# Donor clustering: power law and true saturation

## Statement

Setting: silicon doped with Sb at total density $C_T$. An isolated substitutional donor is $D^+$. Excess donors sit in clusters that form at the annealing temperature.

Notation (all densities per volume, taken at the annealing temperature unless marked "cold"):

- $n$: free electrons; $d=[D^+]$: isolated donors; $t$: clusters.
- $K$: equilibrium constant of the clustering reaction written left to right.
- No acceptors; the hole density is set to zero.

**Neutral cluster**, $m\,D^+ + m\,e^- \rightleftharpoons D_m$ with $m\ge 2$:

$$C_T = n + mK n^{2m},\qquad n \to \left(\frac{C_T}{mK}\right)^{1/(2m)} \text{ for } C_T\to\infty .$$

The electron density grows without bound, but as a weak power.

**Charged cluster**, $3D^+ + e^- \rightleftharpoons D_3^{2+}$:

$$n=\frac{d}{1-2Kd^3},\qquad d<D_0,\qquad 2KD_0^3\equiv1,\qquad d\to D_0 \text{ for } C_T\to\infty .$$

The isolated donors saturate. The electron density at the annealing temperature does not: $n\to \tfrac23 C_T$. The cold electron density saturates if the clusters become neutral on cooling (shown below).

## Route A: mass action and two balances

Each case has three unknowns, $n$, $d$, $t$, and three equations: mass action, charge balance, donor balance.

### A1. Neutral cluster

Mass action for dilute species:

$$t=K d^m n^m .$$

Charge balance: the clusters carry no charge, so $n=d$. Then $t=Kn^{2m}$. Donor balance: each cluster holds $m$ donors, so

$$C_T=d+mt=n+mKn^{2m}.$$

The right side rises steadily from 0 to infinity, so each $C_T$ has one $n$.

Scale out the constant. Let $n_0=(mK)^{-1/(2m-1)}$ and $s=n/n_0$. Then

$$\frac{C_T}{n_0}=s+s^{2m}.$$

Both terms are equal at $s=1$: half of the donors are then clustered. The local exponent is

$$\frac{d\ln n}{d\ln C_T}=\frac{1+s^{2m-1}}{1+2m\,s^{2m-1}} .$$

It runs from 1 at $s\to0$ to $1/(2m)$ at $s\to\infty$. For large $s$ the term $s^{2m}$ dominates the sum, which gives the stated power law.

### A2. Charged cluster

Three positive donors and one electron leave charge $+2$. Mass action:

$$t=K d^3 n .$$

Charge balance:

$$n=d+2t=d+2Kd^3n \;\Rightarrow\; n\,(1-2Kd^3)=d .$$

Both $n$ and $d$ are positive, so the bracket is positive. Hence $2Kd^3<1$, that is $d<D_0$, and division gives the stated $n(d)$.

Donor balance:

$$C_T=d+3t=d+\frac{3Kd^4}{1-2Kd^3}=d\,\frac{1+Kd^3}{1-2Kd^3}.$$

With $x=d/D_0$, so that $Kd^3=x^3/2$:

$$\frac{n}{D_0}=\frac{x}{1-x^3},\qquad \frac{C_T}{D_0}=\frac{x(2+x^3)}{2(1-x^3)},\qquad \frac{n}{C_T}=\frac{2}{2+x^3}.$$

On $0\le x<1$ the numerator of $C_T/D_0$ rises and its positive denominator falls. So $C_T$ rises from 0 to infinity, each $C_T$ has one $x$, and $C_T\to\infty$ means $x\to1$. This is the saturation. The last ratio then tends to $2/3$.

Approach to the ceiling: write $1-x^3=(1-x)(1+x+x^2)$. Then

$$(1-x)\frac{C_T}{D_0}=\frac{x(2+x^3)}{2(1+x+x^2)}\to\frac12,$$

so to first order in $D_0/C_T$

$$d\simeq D_0\left(1-\frac{D_0}{2C_T}\right).$$

## Route B: one function and its minimum

This route does not start from mass action. It counts states, then finds neutrality as a minimum and the donor density as a slope.

### B1. The function

Take $D^+$ and $e^-$ as the constituents, with chemical potentials $\mu_D$, $\mu_e$ and

$$\lambda_D=e^{\mu_D/k_BT},\qquad \lambda_e=e^{\mu_e/k_BT}.$$

Let one particle of species $i$ have partition function $Vq_i$ in volume $V$. A species made of $a$ donors and $b$ electrons carries the weight $\lambda_D^a\lambda_e^b$. Independent, indistinguishable particles of one species contribute

$$\sum_{N=0}^{\infty}\frac{(Vq_i\lambda_D^a\lambda_e^b)^N}{N!}=\exp\!\left(Vq_i\lambda_D^a\lambda_e^b\right).$$

The grand partition function $\Xi$ is the product over free electrons, isolated donors and clusters. Set

$$x_e=q_e\lambda_e,\qquad y=q_D\lambda_D,\qquad K=\frac{q_c}{q_D^a q_e^b},$$

where $q_c$ belongs to the cluster. Then

$$w\equiv\frac{\ln\Xi}{V}=x_e+y+K y^a x_e^b .$$

The mean density of each species is its own term: $n=x_e$, $d=y$, $t=Ky^ax_e^b$. The constituents, free and bound together, have the densities

$$\text{electrons: } x_e\frac{\partial w}{\partial x_e},\qquad \text{donors: } C_T=y\frac{\partial w}{\partial y}.$$

### B2. Neutrality is a minimum

Each donor constituent has charge $+1$, each electron $-1$. Neutrality demands equal constituent densities. Hold the product $z=x_ey$ fixed and put $y=z/x_e$. By the chain rule

$$x_e\left(\frac{\partial w}{\partial x_e}\right)_z=x_e\frac{\partial w}{\partial x_e}-y\frac{\partial w}{\partial y}.$$

So $w$ is stationary in $x_e$ at fixed $z$ exactly when the system is neutral.

In the variable $u=\ln x_e$, $w$ is a sum of exponentials with positive coefficients, plus a constant if the cluster is neutral. It contains $e^u$ and $ze^{-u}$, so it is strictly convex and diverges at both ends. There is one stationary point, a minimum. Call the minimum value $W(z)$.

At fixed $x_e$, $y\,\partial/\partial y=z\,\partial/\partial z$. At the minimum the shift of $x_e$ with $z$ adds nothing to the first derivative. Therefore

$$C_T=z\frac{dW}{dz}.$$

### B3. Neutral cluster

Here $a=b=m$, so the cluster term is $Kz^m$ and does not contain $x_e$:

$$w=x_e+\frac{z}{x_e}+Kz^m .$$

The minimum lies at $x_e=\sqrt z$, with $W=2\sqrt z+Kz^m$. The slope gives

$$C_T=\sqrt z+mKz^m .$$

Since $n=x_e=\sqrt z$, this is $C_T=n+mKn^{2m}$. As $z\to\infty$ the last term dominates, and $C_T/(mKn^{2m})\to1$: the power law.

### B4. Charged cluster

Here $a=3$, $b=1$, and $y^3x_e=z^3/x_e^2$:

$$w=x_e+\frac{z}{x_e}+\frac{Kz^3}{x_e^2}.$$

Setting the derivative to zero and multiplying by $x_e^3$ (that is, $x_e^2$ times $x_e\,\partial w/\partial x_e$) gives

$$x_e^3=z\,x_e+2Kz^3 .$$

The term $zx_e$ is positive, so $x_e^3>2Kz^3$. With $d=z/x_e$ this reads $2Kd^3<1$, that is $d<D_0$. The bound needs no solution of the cubic.

Division by $x_e^3$, with $z/x_e^2=d/n$, gives $1=d/n+2Kd^3$, which is $n=d/(1-2Kd^3)$ again.

For the limit, let $r=x_e/z=1/d$. The cubic becomes

$$r\left(r^2-\frac1z\right)=D_0^{-3} .$$

For a positive root the bracket is positive. At fixed $r$ the left side rises with $z$, and at fixed $z$ it rises with $r$ on this branch. So $r$ falls as $z$ grows and stays bounded; then $r/z\to0$ and $r^3\to D_0^{-3}$. Hence $d\to D_0$. The donor density

$$C_T=d+\frac{3Kz^3}{x_e^2}=d+3Kd^2z$$

diverges in the same limit, so this is the limit of large doping.

## What each route assumes

**Both routes**

- One uniform region, one temperature, one cluster species in equilibrium with isolated donors and free electrons.
- Isolated donors are all ionised; there are no acceptors, holes or other charges.
- $K$ does not depend on $C_T$.

**Route A**

- Mass action in densities is a premise: each activity is proportional to the density of its species.
- $K$ is a parameter; no microscopic expression for it enters.

**Route B**

- Particles are independent, and electrons follow Boltzmann statistics.
- Mass action is a result, and $K$ is a ratio of partition functions.
- Neutrality is imposed on mean densities.

## From the anneal to the cold carrier density

Further premises: cooling freezes the cluster number, and isolated donors stay ionised.

- **Neutral clusters.** Charge balance is unchanged, so $n_{\rm cold}=n=d$. The power law survives cooling.
- **Charged clusters that capture two electrons each.** Then $n_{\rm cold}=n-2t=d$. The cold carrier density saturates at $D_0$.
- **Charged clusters that keep their charge.** Then $n_{\rm cold}=n$, which tends to $\tfrac23C_T$. There is no saturation.

The ceiling on cold carriers thus needs both the charged reaction during the anneal and the later capture.

## Worked numbers

Model of an Sb-doped Si layer. The equilibrium constant is an assumed parameter, $K=$ 10⁻⁶⁰ cm$^9$. The same value is assumed for the neutral pair ($m=2$) and for $D_3^{2+}$; in both cases $K$ has the dimension of an inverse density cubed. The scales then coincide:

$$n_0=D_0,$$

which equals 7.94 × 10¹⁹ cm$^{-3}$.

For the pair, solve $s+s^4=C_T/D_0$. For the charged cluster, solve $x(2+x^3)=2(1-x^3)\,C_T/D_0$. Densities in cm$^{-3}$:

| $C_T$ | pair: $n=n_{\rm cold}$ | $D_3^{2+}$: hot $n$ | $D_3^{2+}$: $d$ |
|---|---|---|---|
| 5 × 10¹⁹ | 4.31 × 10¹⁹ | 4.69 × 10¹⁹ | 4.06 × 10¹⁹ |
| 2 × 10²⁰ | 8.67 × 10¹⁹ | 1.55 × 10²⁰ | 6.60 × 10¹⁹ |
| 10²¹ | 1.44 × 10²⁰ | 6.92 × 10²⁰ | 7.63 × 10¹⁹ |

The last column is also $n_{\rm cold}$ if each cluster captures two electrons.

From the second row to the third, $C_T$ grows by a factor 5. The pair model raises $n$ by a factor 1.66; the charged model raises $d$ by a factor 1.16. In the third row the local exponent of the pair model is 0.280, against the limit $1/4$. The first-order formula for $d$ gives 7.62 × 10¹⁹ cm$^{-3}$ there.

Solving the donor balances for the neutral pair and for $D_3^{2+}$ over a continuous range of $C_T$, with $K=$ 10⁻⁶⁰ cm$^9$ in both cases, gives the densities plotted here on logarithmic axes. The pair's $n$ passes $D_0$ and keeps rising as a weak power, while the isolated donors $d$ of the charged model level off at $D_0$. The hot $n$ of the charged model shows no ceiling and grows in proportion to $C_T$ at large doping.

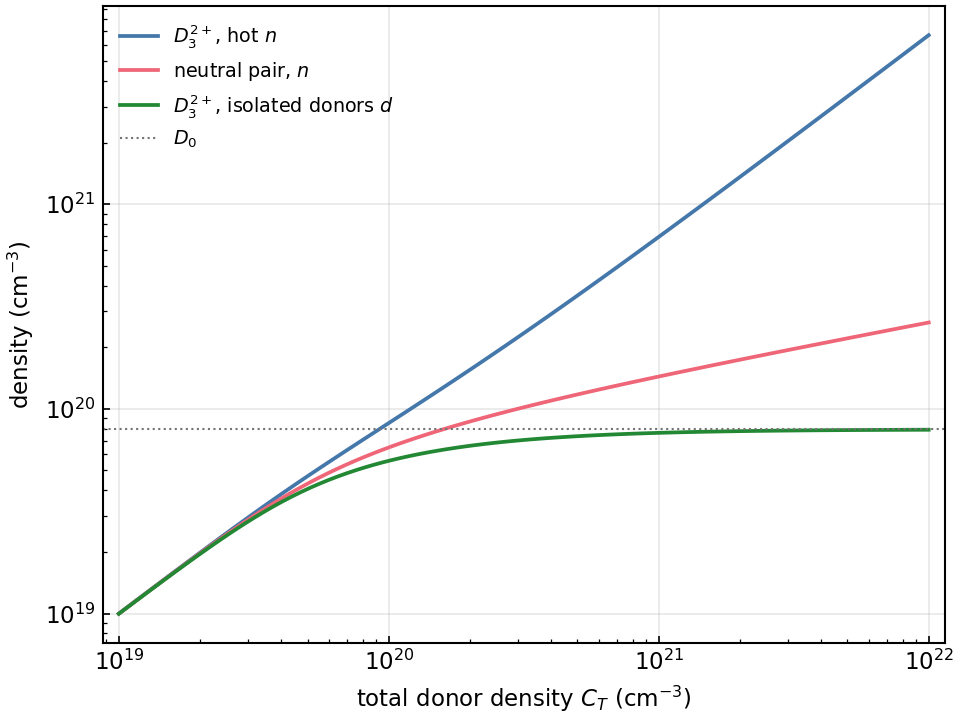

## Which clusters give a ceiling

General reaction: $a\,D^++b\,e^-\rightleftharpoons D_a^{(a-b)+}$, with $a\ge2$ and $0\le b<a$. The same balances give

$$n=d+(a-b)Kd^an^b,\qquad C_T=d+at,\qquad n=d+(a-b)t .$$

The last two give $n\ge C_T(a-b)/a$, so $n\to\infty$ as $C_T\to\infty$. Three cases follow.

- $b=0$: $n=d+aKd^a$. A bounded $d$ would bound $n$, so $d\to\infty$. No ceiling.
- $b=1$: $n=d/[1-(a-1)Kd^a]$. Here $d$ is bounded, so $d/n\to0$ and $d\to[(a-1)K]^{-1/a}$. A finite ceiling.
- $b\ge2$: the cluster term cannot exceed $n$, so $d\le[(a-b)Kn^{b-1}]^{-1/a}\to0$. The isolated donors become fewer at large doping.

Within this family, a finite non-zero limit of $d$ requires that the cluster binds one electron. Then mass action is linear in $n$, and $n$ cancels from the leading charge balance. For $a=3$ the ceiling is $D_0$.